# Force constants of the $F_2$ block from CH$_4$ and CD$_4$: product rule and twofold ambiguity

## 1. Premises and data

A tetrahedral molecule CY$_4$ (Y = H or D) has the vibrations $A_1+E+2F_2$. The two triply degenerate $F_2$ vibrations, numbered 3 (upper) and 4 (lower), are governed by three force constants. These are to be inferred from four wavenumbers.

- The potential is harmonic and independent of the nuclear masses (Born–Oppenheimer approximation). All isotopologues share one geometry and one force-constant matrix $F$.
- By Wilson's method the eigenvalues of $GF$ are $\lambda=(2\pi c\,\omega)^2$, where $\omega$ is a harmonic wavenumber and $G$ the inverse kinetic-energy matrix.
- The errors of the wavenumbers are independent, with zero mean and standard deviation $\sigma$ = 2 cm$^{-1}$. They are propagated to first order.

The following harmonic wavenumbers are made for the exercise, so the constants inferred from them belong to this model. Primes mark CD$_4$.

| Molecule | upper $F_2$ mode (cm$^{-1}$) | lower $F_2$ mode (cm$^{-1}$) |
|---|---|---|
| CH$_4$ | $\omega_3$ = 3165 | $\omega_4$ = 1359 |
| CD$_4$ | $\omega_3'$ = 2342 | $\omega_4'$ = 1030 |

The masses are $m_\mathrm{H}$ = 1.007825 amu, $m_\mathrm{D}$ = 2.014102 amu and $m_\mathrm{C}$ = 12 amu. Reciprocal masses are written $\mu=1/m$.

## 2. The kinetic matrix

The bonds have length $r$ and unit vectors $\mathbf e_1,\dots,\mathbf e_4$ along $(1,1,1)$, $(-1,-1,1)$, $(1,-1,-1)$, $(-1,1,-1)$. The bond angle has $\cos\alpha=-1/3$. If ligand $i$ moves by $\mathbf d_i$ relative to carbon, then to first order

$$\Delta r_i=\mathbf e_i\cdot\mathbf d_i,\qquad r\,\Delta\alpha_{ij}=\frac{(\mathbf e_i\cos\alpha-\mathbf e_j)\cdot\mathbf d_i+(\mathbf e_j\cos\alpha-\mathbf e_i)\cdot\mathbf d_j}{\sin\alpha}.$$

The $z$ components of the $F_2$ stretch and bend are chosen as

$$S_3=\tfrac12(\Delta r_1+\Delta r_2-\Delta r_3-\Delta r_4),\qquad S_4=\frac{r}{\sqrt2}(\Delta\alpha_{12}-\Delta\alpha_{34}).$$

Their potential energy is $\tfrac12(F_{33}S_3^2+2F_{34}S_3S_4+F_{44}S_4^2)$. By symmetry the $x$ and $y$ components give the same block. Both coordinates are lengths, so all three constants are in N/m. The sign of $F_{34}$ refers to this choice of signs.

The kinetic matrix is $G_{kl}=\sum_n\mu_n\,\nabla_nS_k\cdot\nabla_nS_l$, summed over the atoms. On each ligand the gradient of $S_3$ has length $1/2$ and lies along the bond; that of $S_4$ has length $1/\sqrt2$ and is perpendicular to it. On carbon both lie along $z$, with components $-2/\sqrt3$ and $4/\sqrt3$. Hence

$$G=\begin{pmatrix}\mu_\mathrm{Y}+\tfrac43\mu_\mathrm{C}&-\tfrac83\mu_\mathrm{C}\\-\tfrac83\mu_\mathrm{C}&2\mu_\mathrm{Y}+\tfrac{16}3\mu_\mathrm{C}\end{pmatrix}.\tag{1}$$

Multiplying out confirms the factorisation

$$G=T\begin{pmatrix}a&0\\0&b\end{pmatrix}T^{\mathsf T},\qquad T=\frac1{\sqrt3}\begin{pmatrix}-1&\sqrt2\\2&\sqrt2\end{pmatrix},\tag{2}$$

with $a=\mu_\mathrm{Y}+4\mu_\mathrm{C}$ and $b=\mu_\mathrm{Y}$. The matrix $T$ contains no mass, and $\det G=2ab$. From here on $a,b$ belong to CH$_4$ and $a',b'$ to CD$_4$.

## 3. The product rule removes one datum

The two eigenvalues of a $2\times2$ block are equivalent to its trace and determinant:

$$t=\lambda_3+\lambda_4=\operatorname{tr}(GF),\qquad \lambda_3\lambda_4=\det G\,\det F.$$

The factor $\det F$ is common to both molecules and cancels in the ratio:

$$\frac{\lambda_3'\lambda_4'}{\lambda_3\lambda_4}=\frac{\det G'}{\det G}=\frac{a'b'}{ab}.$$

With the molecular mass $M=m_\mathrm{C}+4m_\mathrm{Y}$ one has $ab=M/(m_\mathrm{C}m_\mathrm{Y}^2)$. This gives the Teller–Redlich product rule for the block:

$$\frac{\omega_3'\omega_4'}{\omega_3\omega_4}=\Pi,\qquad \Pi=\frac{m_\mathrm{H}}{m_\mathrm{D}}\sqrt{\frac{M'}{M}}.\tag{3}$$

No force constant appears in (3). CD$_4$ therefore adds one independent datum, the trace $t'$, and one consistency condition. Three equations remain for three unknowns: two linear and one quadratic.

## 4. A line cuts a quadric

Define the transformed force matrix

$$K=T^{\mathsf T}FT=\begin{pmatrix}p&w\\w&q\end{pmatrix}.$$

Solving for $F$ gives

$$F_{33}=\frac{p+2q-2\sqrt2\,w}{3},\quad F_{34}=\frac{q-p+w/\sqrt2}{3},\quad F_{44}=\frac{p+q/2+\sqrt2\,w}{3}.\tag{4}$$

By (2), $T^{-1}GFT=\operatorname{diag}(a,b)\,K$. Trace and determinant are unchanged by this similarity transformation, so

$$t=ap+bq,\qquad t'=a'p+b'q,\qquad D\equiv\frac{\lambda_3\lambda_4}{ab}=pq-w^2.\tag{5}$$

The two traces fix the diagonal of $K$:

$$p=\frac{bt'-b't}{\Delta},\qquad q=\frac{a't-at'}{\Delta},\qquad \Delta=a'b-ab'=4\mu_\mathrm{C}(\mu_\mathrm{H}-\mu_\mathrm{D}).\tag{6}$$

At fixed $p$ and $q$, (4) describes a straight line in the space of $(F_{33},F_{34},F_{44})$, with parameter $w$ and direction $(-4,1,2)$. The last equation of (5) is the quadric $\det F=\lambda_3\lambda_4/\det G$. The two meet at

$$w=\pm\sqrt{pq-D}.\tag{7}$$

Call the negative root branch A and the positive root branch B. Inserting $bq=\lambda_3+\lambda_4-ap$ gives

$$ab\,w^2=(\lambda_3-ap)(ap-\lambda_4).\tag{8}$$

For data that obey (3) there are three cases:

- If $\lambda_4<ap<\lambda_3$, two distinct force fields reproduce all four wavenumbers.
- If $ap$ equals $\lambda_3$ or $\lambda_4$, the line is tangent and the two coincide.
- Otherwise no real force field fits.

Since $G$ is positive definite and the eigenvalues of $GF$ are positive, each solution is positive definite. Stability of the molecule does not select a branch.

Equation (2) holds for any central mass and any four equal ligand masses. The $F_2$ wavenumbers of every tetrahedral isotopologue thus depend on $F$ through $p$, $q$ and $w^2$. Adding $^{13}$CH$_4$, for example, leaves the sign of $w$ open.

## 5. Reconciling the data with the product rule

The masses give $\Pi$ = 0.55969, and the data give the ratio 0.56083. These differ, so no force field reproduces the four raw values, and a fit is needed.

Use $y_i=\ln\omega_i$, with $\omega_i$ in cm$^{-1}$, in the order $(3,4,3',4')$. The variances are $v_i=\sigma^2/\omega_i^2$. With $\epsilon=(-1,-1,1,1)^{\mathsf T}$, rule (3) becomes the linear condition $\epsilon^{\mathsf T}y=\ln\Pi$. The residual and its variance are

$$\rho=\epsilon^{\mathsf T}y-\ln\Pi,\qquad W=\sum_iv_i.$$

Minimise $\chi^2=\sum_i(\hat y_i-y_i)^2/v_i$ over adjusted values $\hat y_i$ that obey the rule. A Lagrange multiplier makes $\hat y_i-y_i$ proportional to $\epsilon_iv_i$, and the rule fixes the factor:

$$\hat y_i=y_i-\frac{\epsilon_iv_i\,\rho}{W},\qquad \chi^2_{\min}=\frac{\rho^2}{W}.\tag{9}$$

Here $\rho$ = 0.00204 and $\sqrt W$ = 0.00266, so $\chi^2_{\min}$ = 0.59 for one degree of freedom. The residual is below one standard deviation: the data are consistent with the product rule.

| Mode | adjusted $\omega$ (cm$^{-1}$) | $\lambda$ (N m$^{-1}$ amu$^{-1}$) |
|---|---|---|
| $3$ | 3165.36 | 590.33 |
| $4$ | 1359.85 | 108.95 |
| $3'$ | 2341.51 | 323.03 |
| $4'$ | 1028.88 | 62.37 |

All eigenvalues used below are these adjusted ones. Every force field obeys (3), so one that reproduces the adjusted values is a least-squares solution.

## 6. Inversion

In amu$^{-1}$ the mass factors are $a$ = 1.32557, $b$ = 0.99224, $a'$ = 0.82983 and $b'$ = 0.49650. Then $\Delta$ = 0.16525 amu$^{-2}$.

In N m$^{-1}$ amu$^{-1}$ the traces are $t$ = 699.29 and $t'$ = 385.40. Also $D$ = 48900 N$^2$/m$^2$. Equation (6) gives $p$ = 213.1 N/m and $q$ = 420.1 N/m.

The product $ap$ = 282.5 N m$^{-1}$ amu$^{-1}$ lies between $\lambda_4$ and $\lambda_3$. By (8) there are two solutions, and (7) gives $|w|$ = 201.5 N/m. From (4):

| Branch | $F_{33}$ (N/m) | $F_{34}$ (N/m) | $F_{44}$ (N/m) |
|---|---|---|---|
| A | 541.1 | 21.5 | 46.04 |
| B | 161.1 | 116.5 | 236.05 |

Both reproduce the four adjusted wavenumbers and have the same $\chi^2$. Their normal modes differ. For the upper mode of CH$_4$, the first row of the eigenvalue equation gives the amplitude ratio

$$\frac{S_4}{S_3}=\frac{\lambda_3-(GF)_{33}}{(GF)_{34}}.$$

It is −0.14 on branch A and 5.8 on branch B. The upper mode is mainly a stretch on A and mainly a bend on B.

## 7. Propagation of errors

**Step 1: adjustment.** Let $V=\operatorname{diag}(v_i)$. At fixed weights, (9) gives

$$d\hat y=P\,dy,\qquad P=\mathbb 1-\frac{V\epsilon\,\epsilon^{\mathsf T}}{W}.$$

**Step 2: invariants.** Since $d\lambda_i=2\lambda_i\,d\hat y_i$,

$$dt=2(\lambda_3\,d\hat y_3+\lambda_4\,d\hat y_4),\qquad dt'=2(\lambda_3'\,d\hat y_3'+\lambda_4'\,d\hat y_4'),\qquad dD=2D\,(d\hat y_3+d\hat y_4).$$

**Step 3: elements of $K$.** Differentiating (6) and (7),

$$dp=\frac{b\,dt'-b'\,dt}{\Delta},\qquad dq=\frac{a'\,dt-a\,dt'}{\Delta},\qquad dw=\frac{q\,dp+p\,dq-dD}{2w}.\tag{10}$$

**Step 4: force constants.** Equation (4) is linear and applies to the differentials as it stands. Steps 2 to 4 define a $3\times4$ matrix $J$ with $df=J\,d\hat y$, where $f=(F_{33},F_{34},F_{44})^{\mathsf T}$. The sensitivities and the covariance matrix are

$$\frac{\partial f_k}{\partial\omega_i}=\frac{(JP)_{ki}}{\omega_i},\qquad C=(JP)\,V\,(JP)^{\mathsf T}.\tag{11}$$

The table gives the sensitivities on branch A, in N/m per cm$^{-1}$. Each standard error is $\sigma$ times the root sum of squares of the four entries in its row.

| Constant | $\omega_3$ | $\omega_4$ | $\omega_3'$ | $\omega_4'$ | standard error (N/m) |
|---|---|---|---|---|---|
| $F_{33}$ | 0.521 | -0.131 | -0.244 | 0.177 | 1.2 |
| $F_{34}$ | 0.717 | -0.305 | -0.960 | 0.424 | 2.6 |
| $F_{44}$ | 0.031 | 0.029 | -0.042 | 0.050 | 0.16 |

On branch B the standard errors are 2.7, 2.2 and 0.70 N/m, in the same order.

Three consequences follow.

1. **Amplification by $1/\Delta$.** By (6), $\Delta$ is proportional to $\mu_\mathrm{C}$; for an infinitely heavy central atom the two trace equations would be proportional. Here $t=ap+bq$ has a relative error of 0.10 %, while $p$ and $q$ have 1.4 % and 1.0 %, with correlation coefficient -0.988. Their errors add in the difference $q-p$ that enters $F_{34}$. On branch A this constant has the largest error of the three, absolute and relative (12 %).

2. **Amplification by $1/w$.** The last equation of (10) is singular at tangency, so linear propagation requires $|w|$ to be large compared with its error. That error is 0.86 N/m, less than a hundredth of $|w|$. The branches are two separate minima of $\chi^2$, and (11) describes the spread about each one.

3. **A common scale error.** Multiplying all four wavenumbers by $1+\eta$ leaves $\rho$ unchanged and multiplies every force constant by $(1+\eta)^2$. The product rule cannot detect such an error.

## 8. Selecting the branch with CHD$_3$

The argument of Section 4 used four equal ligand masses. Take two further values, also made for the exercise and with the same $\sigma$: the $A_1$ wavenumber of CH$_4$, $\omega_1$ = 3030 cm$^{-1}$, and the highest totally symmetric wavenumber of CHD$_3$, $\omega^*$ = 3134 cm$^{-1}$.

Let H be ligand 1. In the point group $C_{3v}$ there are three totally symmetric coordinates:

$$S_1=\tfrac12\sum_i\Delta r_i,\qquad S_3^*=\frac{3\Delta r_1-\Delta r_2-\Delta r_3-\Delta r_4}{\sqrt{12}},$$

$$S_4^*=\frac{r}{\sqrt6}(\Delta\alpha_{12}+\Delta\alpha_{13}+\Delta\alpha_{14}-\Delta\alpha_{23}-\Delta\alpha_{24}-\Delta\alpha_{34}).$$

In CY$_4$, $S_1$ is the $A_1$ coordinate and has $G_{11}=\mu_\mathrm{Y}$. Thus $F_{11}=\lambda_1/\mu_\mathrm{H}$ = 545.2 N/m, with standard error $2F_{11}\sigma/\omega_1$ = 0.7 N/m, independent of the errors in $f$.

The starred coordinates are the $F_2$ components along $\mathbf e_1$, so in CY$_4$ they have the same blocks $F$ and $G$ as $S_3,S_4$. On ligand 1 the gradients of the three coordinates are $h_k\mathbf e_1$, with $h=(1/2,\sqrt3/2,0)^{\mathsf T}$. Replacing that ligand of CD$_4$ by H gives

$$G^*=\begin{pmatrix}\mu_\mathrm{D}&0\\0&G'\end{pmatrix}+(\mu_\mathrm{H}-\mu_\mathrm{D})\,hh^{\mathsf T},\qquad F^*=\begin{pmatrix}F_{11}&0\\0&F\end{pmatrix}.$$

The largest eigenvalue $\lambda^*$ of $G^*F^*$ predicts $\omega^*$. Normalise its eigenvector $l=(l_1,l_3,l_4)^{\mathsf T}$ by $l^{\mathsf T}(G^*)^{-1}l=1$. First-order perturbation theory gives $d\lambda^*=l^{\mathsf T}dF^*\,l$, and hence

$$\operatorname{var}\lambda^*=g^{\mathsf T}Cg+l_1^4\operatorname{var}F_{11},\qquad g=(l_3^2,\;2l_3l_4,\;l_4^2)^{\mathsf T}.$$

The error of the prediction follows from $d\omega^*/\omega^*=d\lambda^*/(2\lambda^*)$. It is combined in quadrature with $\sigma$ for the comparison with the datum.

The upper $F_2$ wavenumbers of CH$_4$ and CD$_4$ are even in $w$, whereas $\omega^*$ of CHD$_3$ is not. The figure shows all three along the line (4), with $p$ = 213.1 N/m, $q$ = 420.1 N/m and $F_{11}$ = 545.2 N/m held fixed. At the two branches, $w$ = ±201.5 N/m, each tetrahedral molecule has the same wavenumber, while the CHD$_3$ curve passes close to the datum of 3134 cm$^{-1}$ on A and far below it on B.

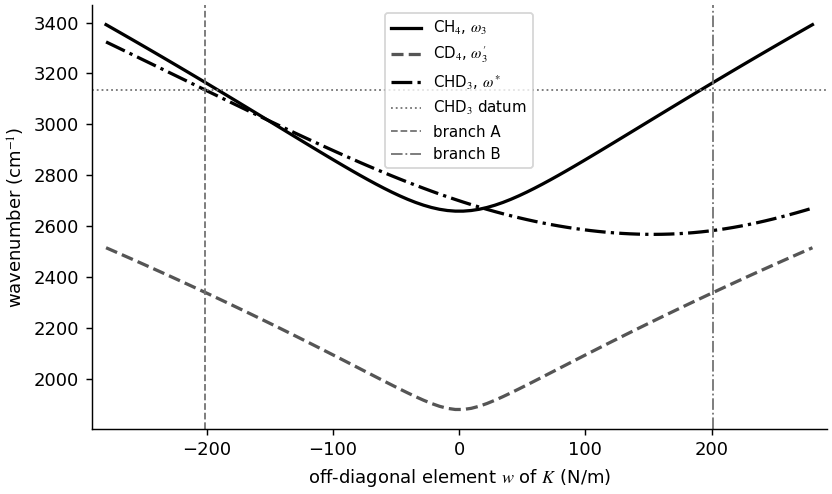

| Branch | predicted $\omega^*$ (cm$^{-1}$) | distance from the datum, in combined standard errors |
|---|---|---|
| A | 3135.7 ± 1.4 | 0.7 |
| B | 2584.3 ± 4.9 | 104 |

Branch A agrees with the CHD$_3$ value, and branch B is rejected. With that value used to fix the sign of $w$, the four $F_2$ wavenumbers give

- $F_{33}$ = (541.1 ± 1.2) N/m,
- $F_{34}$ = (21.5 ± 2.6) N/m,
- $F_{44}$ = (46.04 ± 0.16) N/m.